# Migdal's vertex estimate in a narrow band

**Problem.** Model K₃C₆₀ by three identical parabolic $t_{1u}$ bands. Assume a Fermi energy $E_F$ = 0.25 eV, a coupling $\lambda$ = 0.5, and a dispersionless phonon with $\hbar\omega_0$ = 0.1 eV in place of the Debye energy. Compare a model wiring metal with the same $\lambda$, ion mass $M$ = 64 amu, an assumed band mass $m=m_e$ and an assumed spring constant $K=E_Fk_F^2$.

At zero temperature, find the first vertex correction $P$, relative to the bare vertex, for imaginary frequency transfer $i\omega$ with $\omega=\omega_0$ and (a) $q=k_F$, (b) $v_Fq=\omega/10$.

**Solution: what is summed.** Let the electron-phonon matrix element $g$ be constant and act within each band. Define $\lambda=2g^2N/\hbar\omega_0$, where $N=mk_F/2\pi^2\hbar^2$ is the Fermi-level density of states per spin, band and volume. With $G(\mathbf k,\nu)=(i\hbar\nu-\hbar^2k^2/2m+E_F)^{-1}$ and external electron frequencies $\mp\omega/2$, one phonon spanning a density vertex gives

$$P=g^2\int\frac{d\nu}{2\pi}\frac{2\omega_0}{\nu^2+\omega_0^2}\int\frac{d^3k}{(2\pi)^3}\,G(\mathbf k,\nu-\tfrac\omega2)\,G(\mathbf k+\mathbf q,\nu+\tfrac\omega2).$$

**The momentum integral is a Fourier transform.** Put $r=\hbar\omega_0/E_F$, $Q=q/k_F$, $x=\nu/\omega_0$, $w=\omega/\omega_0>0$ and

$$a_\pm=\sqrt{-1-ir(x\pm w/2)},\qquad \operatorname{Re}a_\pm>0.$$

At distance $\rho$ the propagators are $-(2m/\hbar^2)e^{-k_Fa_\pm\rho}/4\pi\rho$. Their product transforms to $(2m/\hbar^2)^2\arctan[Q/(a_++a_-)]/4\pi q$, so

$$P=\frac{\lambda r}{2Q}\int_{-\infty}^{\infty}\frac{dx}{1+x^2}\,\operatorname{Re}\arctan\frac{Q}{a_++a_-}.\tag{1}$$

The imaginary part cancels because $x\to-x$ conjugates the arctangent.

**Which frequencies count.** Take $r\ll1$, fixed $w$ and $Q<2$. For $|x|>w/2$, $a_++a_-\to\mp2i$ and the arctangent becomes imaginary. For $|x|<w/2$ the two propagators have frequencies of opposite sign, and $a_++a_-\simeq rw/2$. Integrating over this window, with $\hbar v_Fq=2QE_F$, gives

$$P\simeq\frac{2\lambda\omega_0}{v_Fq}\arctan\frac{\omega}{2\omega_0}\,\arctan\frac{v_Fq}{\omega}.\tag{2}$$

**Where the mass ratio enters.** At $q=k_F$ the last factor tends to $\pi/2$, leaving Migdal's estimate

$$P\simeq\frac\pi2\arctan\!\left(\frac w2\right)\lambda\,\frac{\hbar\omega_0}{E_F}.$$

The premise $K=E_Fk_F^2$, with $\omega_0^2=K/M$, turns $r$ into $\sqrt{2m/M}$, which is 0.00414 for the metal. The narrow-band model has independently assumed energies, and $r$ = 0.1 eV / 0.25 eV = 0.40.

**Where the small factor is lost.** For $v_Fq\ll\omega$, (2) becomes $(2\lambda/w)\arctan(w/2)$. This contains no $E_F$ and tends to $\lambda$ as $w\to0$. Taking $\omega\to0$ first gives zero in (2), so the limits do not commute.

For $\omega\ll\omega_0$, continuing $i\omega$ to a real frequency $\omega_R>v_Fq$ gives

$$P\simeq\lambda s\operatorname{artanh}(1/s),\qquad s=\omega_R/v_Fq,$$

which also tends to $\lambda$ as $q\to0$.

**Numbers.** For the narrow band in case (a), $\hbar v_Fq=2E_F$ = 0.50 eV, and (2) reads

$P\simeq$ (2 × 0.5 × 0.1 eV / 0.50 eV) × 0.464 × 1.37 = 0.127.

Numerical integration of (1) needs no premise $r\ll1$:

| Model | Case | $P$ from (2) | $P$ from (1) |
|---|---|---|---|
| Narrow band | (a) | 0.127 | 0.158 |
| Metal | (a) | 0.00151 | 0.00152 |
| Narrow band | (b) | 0.462 | 0.491 |
| Metal | (b) | 0.462 | 0.462 |

At $q=k_F$ the correction is 16% of the bare vertex in the narrow-band model and 0.15% in the model metal. In case (b) it is of order $\lambda$ in both, despite the metal's small mass ratio.

A plateau of order $\lambda$ at small $q$ is common to both models when $P$ is plotted against $q/k_F$ at $\omega=\omega_0$ and $\lambda$ = 0.5. It gives way to a $1/q$ decline around $v_Fq=\omega$, or $q/k_F=r/2$, which is 0.0021 for the metal but 0.20 for the narrow band. By $q=k_F$ the metal's correction has therefore dropped by more than two orders of magnitude, while that of the narrow band, where the integral (1) lies somewhat above the estimate (2), has only begun to fall.

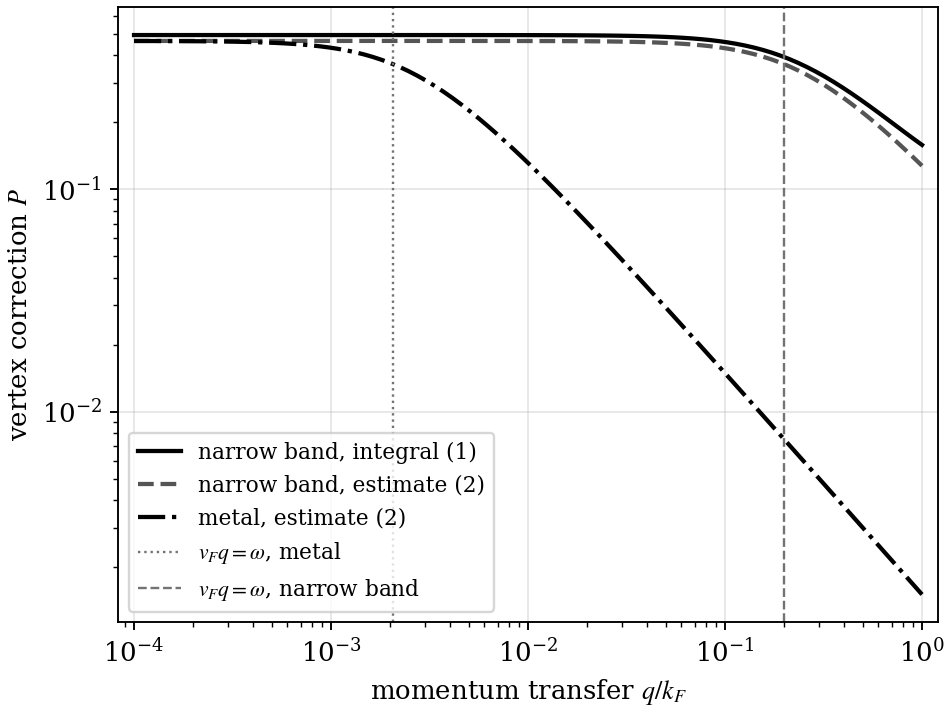

